## Setup

My first value for the Hall conductivity below, $e^2/h$, is wrong.

I take the Haldane-Hubbard model on $3\times4$ cells (24 sites) with 12 electrons of charge $-e$, repulsion $U\ge0$ and boundary twists $\theta_1,\theta_2$. With $k_i=(2\pi n_i+\theta_i)/L_i$, $L=(3,4)$ and hopping $t>0$, each spin has the Bloch Hamiltonian $\mathbf d\cdot\boldsymbol\sigma$:

$$d_x=t(1+\cos k_1+\cos k_2),\quad d_y=t(\sin k_1+\sin k_2),$$
$$d_z=M+2t_2[\sin k_2-\sin k_1+\sin(k_1-k_2)].$$

I assume $t_2=$ 0.1 $t$ and add a Zeeman term $-b(N_\uparrow-N_\downarrow)$ with $b>\max_k|\mathbf d|$ at each $M$. Double occupancy cannot lower the energy, so the filled spin-up lower band is a ground state for every $U\ge0$, with many-body gap $2\min_k|\mathbf d|$ over the cluster's momenta.

I want $\sigma_{xy}$ at $M_c=3\sqrt3\,t_2=$ 0.520 $t$.

## Attempt (wrong)

At zero twist, the smallest $|d_x+id_y|$ among the 12 momenta is $2t\sin(\pi/12)$. The gap is therefore at least $4t\sin(\pi/12)=$ 1.04 $t$ for every $M$. At $M=0$ the Chern number is $C=1$ (derived below).

**Faulty line:** "The gap stays open from $M=0$ to $M_c$, so $C(M_c)=1$ and $\sigma_{xy}=e^2/h$."

## Symptom

I start instead from $M\to\infty$. All electrons sit on sublattice B, the state does not depend on the twist, and $C=0$. The zero-twist gap stays open on this path too, so the same argument gives $C(M_c)=0$. One state cannot have both values.

## What failed

The Niu-Thouless-Wu result $\sigma_{xy}=(e^2/h)C/q$ needs a gap above the $q$-fold ground multiplet at every twist; here $q=1$. I had checked one twist. At $(\theta_1,\theta_2)=(0,4\pi/3)$ the cluster contains $K_+=(2\pi/3,-2\pi/3)$, where $d_x=d_y=0$ and $d_z=M-3\sqrt3\,t_2$. The gap closes there at $M_c$, so no integer $C$ is defined.

$M$ runs from 0 to $t$ in the plot of the many-body gap at these two twists, with $t_2=$ 0.1 $t$ fixed. At zero twist the gap stays open throughout, while at $(0,4\pi/3)$ it falls to zero at $M_c$ and reopens beyond it.

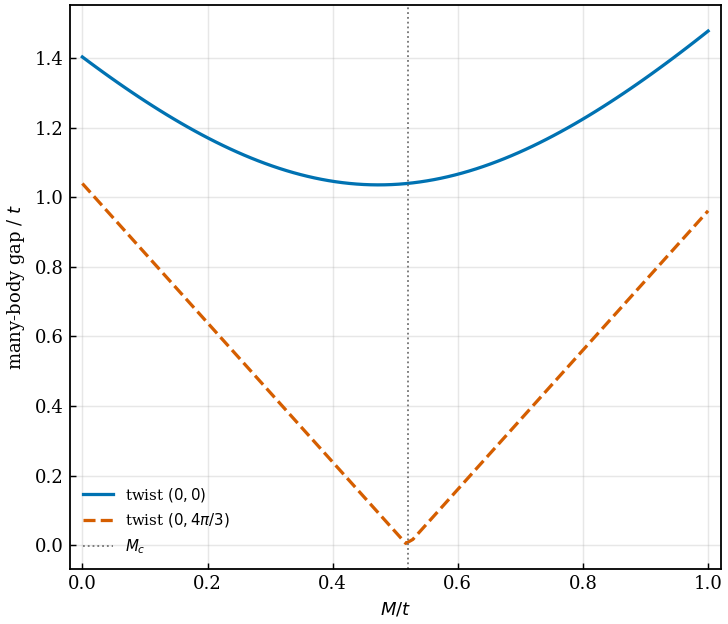

## Mended derivation

The twist average of the Kubo formula still exists, because the curvature is integrable around the single twist where the gap closes (shown below). With curvature $F=2\,\mathrm{Im}\langle\partial_1u|\partial_2u\rangle$ and $\sigma_{xy}=j_x/E_y$, it is

$$\bar\sigma_{xy}=\frac{e^2}{h}\,\bar C,\qquad \bar C=\frac1{2\pi}\int_{\rm BZ}F\,d^2k.$$

The band integral appears because the 12 momenta sweep the Brillouin zone once as the twists cover their torus.

Let $z=d_z/|\mathbf d|$ and let $\varphi$ be the azimuth of $(d_x,d_y)$. For the lower band

$$F=\tfrac12(\partial_1z\,\partial_2\varphi-\partial_2z\,\partial_1\varphi)=\tfrac12\,\mathrm{curl}(z\nabla\varphi).$$

The field $z\nabla\varphi$ is periodic and smooth except at $K_\pm=\pm(2\pi/3,-2\pi/3)$, where $\varphi$ winds by $\pm2\pi$. Cutting out small discs there and using Stokes' theorem gives

$$\bar C=\tfrac12\,[z(K_-)-z(K_+)].$$

- For $0\le M<M_c$: $z(K_\mp)=\pm1$, so $\bar C=1$.
- For $M>M_c$: both are $+1$, so $\bar C=0$.
- At $M_c$: $z(K_-)=1$. At distance $\rho$ from $K_+$, $d_z=O(\rho^2)$ while $|d_x+id_y|$ is of order $\rho$. Hence $z\to0$, $F=O(1/\rho)$ is integrable, and $\bar C=\tfrac12$.

## Size of the error

The twist-averaged conductivity at $M_c$ is $\bar\sigma_{xy}=e^2/2h$. Evaluating the Stokes integrals of $z\nabla\varphi$ numerically on small circles around $K_\pm$ gives $\bar C=$ 0.500. My first value was too large by $e^2/2h=$ 1.94 × 10⁻⁵ A/V, a factor of 2.